Rayleigh-type dopant drift in germanium-doped silica

The result

Tetraethoxysilane (TEOS) and tetraethoxygermane flow together through a heated tube and deposit germanium-doped silica on its surfaces. If both are consumed by first-order reactions in plug flow, the film at the place where the silicon conversion is X has the ratio

r = κ f₀ (1 − X)^(κ−1).

Here r is the number of Ge atoms per Si atom in the film, f₀ is the same ratio in the feed, and κ = k_G/k_S is the ratio of the two rate constants. The comments below take this line apart and then use it to predict responses.

Comment on "first order in plug flow"

The premises are these. The reactor is in steady state. The gas is uniform over each cross-section and does not mix along the axis. Each precursor reaches the film at a flux k_S c_S or k_G c_G, where c is its own gas concentration and k has the unit of a velocity. Each consumed molecule leaves its one Si or Ge atom in the film at the place of consumption. The ratio κ is the same along the tube.

Let S and G be the molar flows of the silicon and germanium precursors, P the perimeter on which film grows, Q the volume flow and z the distance from the inlet. With c_S = S/Q and c_G = G/Q the balances are

dS/dz = −P k_S S/Q,
dG/dz = −P k_G G/Q.

Comment on the exponent

Dividing the second balance by the first removes the position:

dG/dS = κ G/S.

Integration from the inlet values S₀ and G₀ gives G/G₀ = (S/S₀)^κ. Since S/S₀ = 1 − X, the gas ratio is

G/S = f₀ (1 − X)^(κ−1).

The exponent is κ − 1 and not κ, because one power of 1 − X belongs to the silicon that stands in the denominator.

P, Q and k_S have cancelled. They may vary along the tube, and r is still the same function of X, provided that κ stays constant.

Comment on the leading κ

The film does not copy the gas. Its ratio is a ratio of fluxes, k_G c_G/(k_S c_S), which is κ times the gas ratio. At the inlet, where nothing has yet been consumed, the film therefore has r = κ f₀ and not f₀.

The two appearances of κ act against each other. For κ > 1 the first film is richer in germanium than the feed, and for that very reason the gas loses germanium faster than silicon, so that r falls downstream. For κ < 1 the first film is poorer than the feed, and r rises downstream.

Comment on "local"

The ratio r belongs to one place. The mean ratio of all film deposited between the inlet and conversion X is the germanium lost by the gas divided by the silicon lost:

r_mean = f₀ [1 − (1 − X)^κ]/X.

This is the average of r over conversion. It tends to κ f₀ as X → 0 and to f₀ as X → 1. At complete conversion all atoms of the feed are in the film, so the mean must return the feed ratio whatever κ is.

For κ ≠ 1 the local ratio passes through f₀ at the conversion

X* = 1 − κ^(−1/(κ−1)).

With κ > 1, film upstream of X* is richer than the feed and film downstream of it is poorer.

Comment on "uniform"

Differentiation gives d ln r/dX = −(κ − 1)/(1 − X). For f₀ > 0 and X < 1 this vanishes if κ = 1 and has a fixed sign otherwise. Hence κ = 1 makes the composition uniform at any conversion. For κ ≠ 1 the composition changes over every stretch on which silicon is consumed, and the change from inlet to outlet tends to zero with the outlet conversion X_L. To first order in X_L, ln r changes by −(κ − 1) X_L.

Comment on the step from conversion to position

Now let k_S, P and Q be constant along a deposition zone of length L. The silicon balance gives 1 − X = exp(−Da·z/L), with the Damköhler number Da = P k_S L/Q. Then

r(z) = κ f₀ exp[−(κ − 1) Da·z/L].

A convenient measure of nonuniformity is the logarithmic drift

D = ln[r(0)/r(L)] = (κ − 1) Da = (k_G − k_S) P L/Q.

Positive D means more germanium at the inlet end. The last form shows that D is the difference between two Damköhler numbers, one for germanium and one for silicon.

The question

A model tube runs at 950 K with a feed ratio f₀ = 0.08. The assumed rate-constant ratio is κ = 1.5, and the assumed outlet conversion of silicon is X_L = 0.4. One condition at a time is then changed. In which direction does the composition profile respond, and by how much?

The reference state follows from the formulas above. The Damköhler number is Da = −ln(1 − X_L) = 0.511. The film ratio is 0.120 at the inlet and 0.0930 at the outlet, so D = 0.255. The mean ratio of the whole deposit is 0.107. The crossing conversion X* = 0.556 lies above X_L, so the film is richer in germanium than the feed along the whole tube.

Unless a change says otherwise, the rate constants depend on temperature alone, the gas is ideal, and Q is constant along the tube. All numbers are those of this model.

Change 1: the total flow is doubled at fixed feed composition, pressure and temperature

Reasoning. The inlet film ratio κ f₀ contains no flow and stays put. Each portion of gas spends half the time over the surface and is depleted less. Since κ > 1, less depletion means more germanium at the outlet. The profile becomes flatter by lifting its low end.

Calculation. Da is halved, and so is D, to 0.128. The outlet conversion becomes 1 − √(1 − X_L) = 0.225, and the outlet ratio rises to 0.106. The mean ratio rises to 0.113, towards its limit κ f₀.

The silicon deposited per unit time is proportional to flow times conversion. It changes by the factor 2 × 0.225/0.4 = 1.13. Twice the feed thus yields less than twice the film, and a smaller share of the precursor is used.

Change 2: the pressure is doubled at fixed molar flows and temperature

Reasoning. The same molecules now occupy half the volume and move at half the speed. Their residence time doubles, so depletion and drift increase. The inlet ratio again stays at κ f₀, although the inlet growth rate doubles with the concentrations.

Calculation. Q is halved, so Da and D double, the latter to 0.511. The unconverted fraction is squared: the outlet conversion is 1 − (1 − X_L)² = 0.640. This exceeds X*. The outlet ratio falls to 0.0720, below the feed ratio, and the tube now contains a place at which film and feed agree.

Doubling pressure and total molar flow together leaves Q, and with it the whole profile of r, unchanged.

Change 3: the germanium feed is doubled, with the carrier flow reduced to keep the total flow constant

Reasoning. Both balances are linear, and neither contains the other precursor. More germanium in the feed means proportionally more germanium everywhere. The level shifts, but the relative drift does not.

Calculation. f₀ doubles, so r doubles at every z. The inlet value becomes 0.240 and the outlet value 0.186, while D remains 0.255. The absolute difference between the ends doubles.

The convention for composition matters here. The atomic fraction of germanium among the Ge and Si atoms is r/(1 + r), which is not proportional to r. At the inlet it rises from 0.107 to 0.194, which is less than a doubling.

Change 4: κ is replaced by 1/κ through a slower germanium reaction, at fixed k_S

Reasoning. Germanium is now the slower partner. The inlet film becomes poorer than the feed, the gas becomes enriched in germanium, and r rises downstream. The drift changes sign. It does not keep its size, because D measures the difference k_G − k_S and not the ratio of the two constants.

Calculation. The new drift is (1/κ − 1) Da = −D/κ = −0.170. The film ratio is f₀/κ = 0.0533 at the inlet and 0.0632 at the outlet. Inverting κ therefore reverses the profile and shrinks its logarithmic drift by the factor κ.

Doubled flow, doubled pressure and inverted κ are compared here with the reference state, as profiles of r along the tube at the fixed feed ratio f₀ = 0.08; the reference has κ = 1.5 and Da = 0.511. Changing the flow or the pressure pivots the profile about its inlet value, and only the doubled pressure carries it down through the feed ratio. Inverting κ puts the whole profile below the feed ratio and makes it rise downstream.

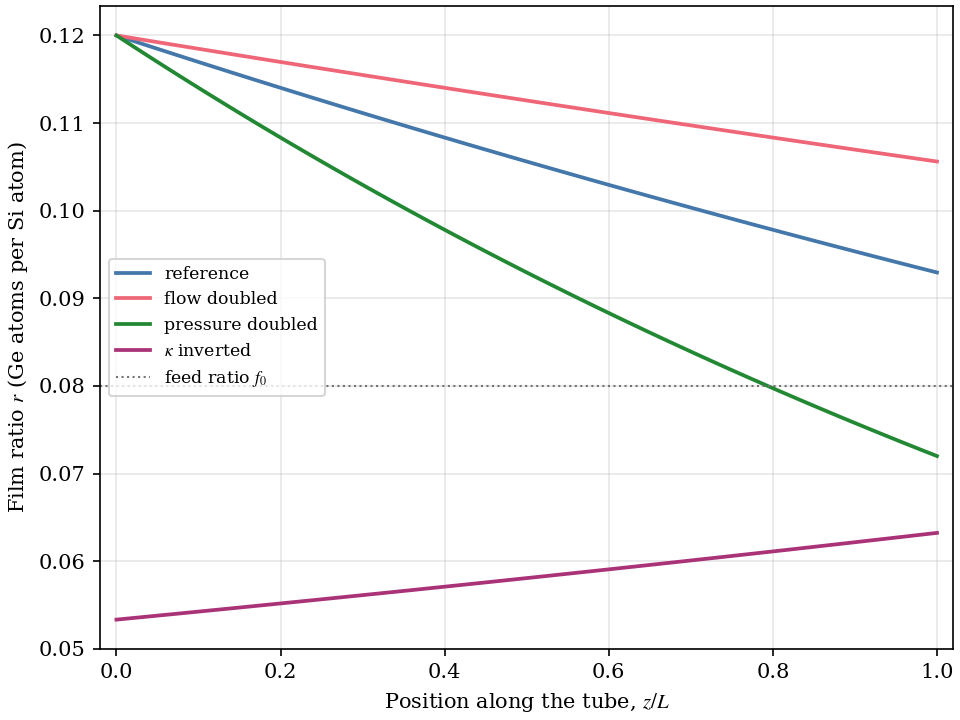

Change 5: the whole tube is heated by 20 K at fixed molar flows and pressure

Let both rate constants follow Arrhenius laws, with assumed activation energies E_S = 190 kJ/mol for silicon and E_G = 160 kJ/mol for germanium.

Reasoning. Because E_G < E_S, heating brings κ closer to 1. This suggests a smaller drift, but it covers one factor of D = (κ − 1) Da and leaves out the other. Da rises with k_S. The volume flow also rises in proportion to T, so Da varies as k_S/T. Differentiation of the product gives

dD/dT = Da [κ(E_G − RT) − (E_S − RT)]/(RT²).

The sign is that of the bracket. Here κ(E_G − RT) = 228 kJ/mol exceeds E_S − RT = 182 kJ/mol. The drift must therefore grow at first, even though κ approaches 1.

Calculation. The ratio κ falls to 1.39, and Da rises to 0.822. Their combination gives D = 0.318, an increase of 0.0625. The derivative multiplied by the temperature step predicts 0.0627. The inlet ratio falls to 0.111 and the outlet ratio to 0.0807.

The two influences can be separated by a further adjustment. If the total flow is multiplied by 1.61 at the new temperature, with the feed composition fixed, the outlet conversion returns to 0.4. The drift is then (κ − 1) Da with the new κ and the old Da, which is 0.198. This is below the reference value. Heating at constant conversion reduces this drift; heating at constant molar flow increases it.

Change 6: a temperature ramp makes the silicon deposition rate uniform, at unchanged outlet conversion

For this change let the two activation energies be equal, so that κ stays at 1.5 along the ramp.

Reasoning. A uniform deposition rate is a statement about how X depends on z. The film ratio depends on X. The inlet still has X = 0 and the outlet still has X = X_L, so both end ratios stay where they were. The ramp removes the silicon rate profile and leaves the end-to-end composition drift intact.

Calculation. A constant dS/dz means X = X_L z/L. By the silicon balance, k_S/Q must then rise along the tube as 1/(1 − X), reaching 1.67 times its inlet value at the outlet. The composition profile becomes

r(z) = κ f₀ (1 − X_L z/L)^(κ−1).

At mid-length this gives 0.107, compared with 0.106 at uniform temperature. The slight rise has a definite sign for κ > 1, because 1 − X_L/2 is the arithmetic mean of the end values 1 and 1 − X_L, while the isothermal tube has their geometric mean √(1 − X_L) at that place. D stays at 0.255.

Change 7: the gas direction is reversed for the second half of the deposition time

Let each half run in its own steady state, with the switching time left out of the model.

Reasoning. Each place is upstream in one half and downstream by the same distance in the other. The composition averaged through the film thickness must therefore be symmetric about mid-length, and the difference between the two ends disappears. What remains is a curvature. For κ > 1 the germanium flux decays more steeply than the silicon flux. Adding the mirrored profile therefore raises germanium at the ends, relative to the middle, by more than it raises silicon.

Calculation. The ratio must be formed from the added germanium and the added silicon, not by averaging two values of r. With y = z/L − 1/2 the sum is

r_avg = κ f₀ exp(−D/2) cosh(κ Da y)/cosh(Da y).

At the middle this equals the one-direction value 0.106. At both ends it is 0.110. The logarithmic span between end and middle is

ln[cosh(κ Da/2)/cosh(Da/2)] = 0.0394,

compared with D = 0.255 for one direction. To lowest order in Da the span is (κ² − 1) Da²/8, so reversal turns a first-order effect into a second-order one.

The cancellation concerns the thickness average. At either end the film consists of two layers, one with r = 0.120 and the other with r = 0.0930.

Change 8: the flow is raised until the drift meets a tolerance

Let the required drift be |D| = 0.05, at fixed feed composition, pressure and temperature.

Reasoning. Drift is inversely proportional to flow, so the necessary flow factor is the old drift divided by the new one. The price is conversion, since the tolerance fixes Da.

Calculation. The flow must be multiplied by 5.11. The outlet conversion then equals

X_L = 1 − exp(−|D|/|κ − 1|) = 0.0952.

The same expression shows how the permitted conversion responds to the chemistry. As κ approaches 1, the exponent |D|/|κ − 1| grows without bound and the permitted conversion tends to 1. For a fixed tolerance, matching the two rate constants thus allows the feed to be used up, whereas raising the flow meets the tolerance by leaving more of the feed unused.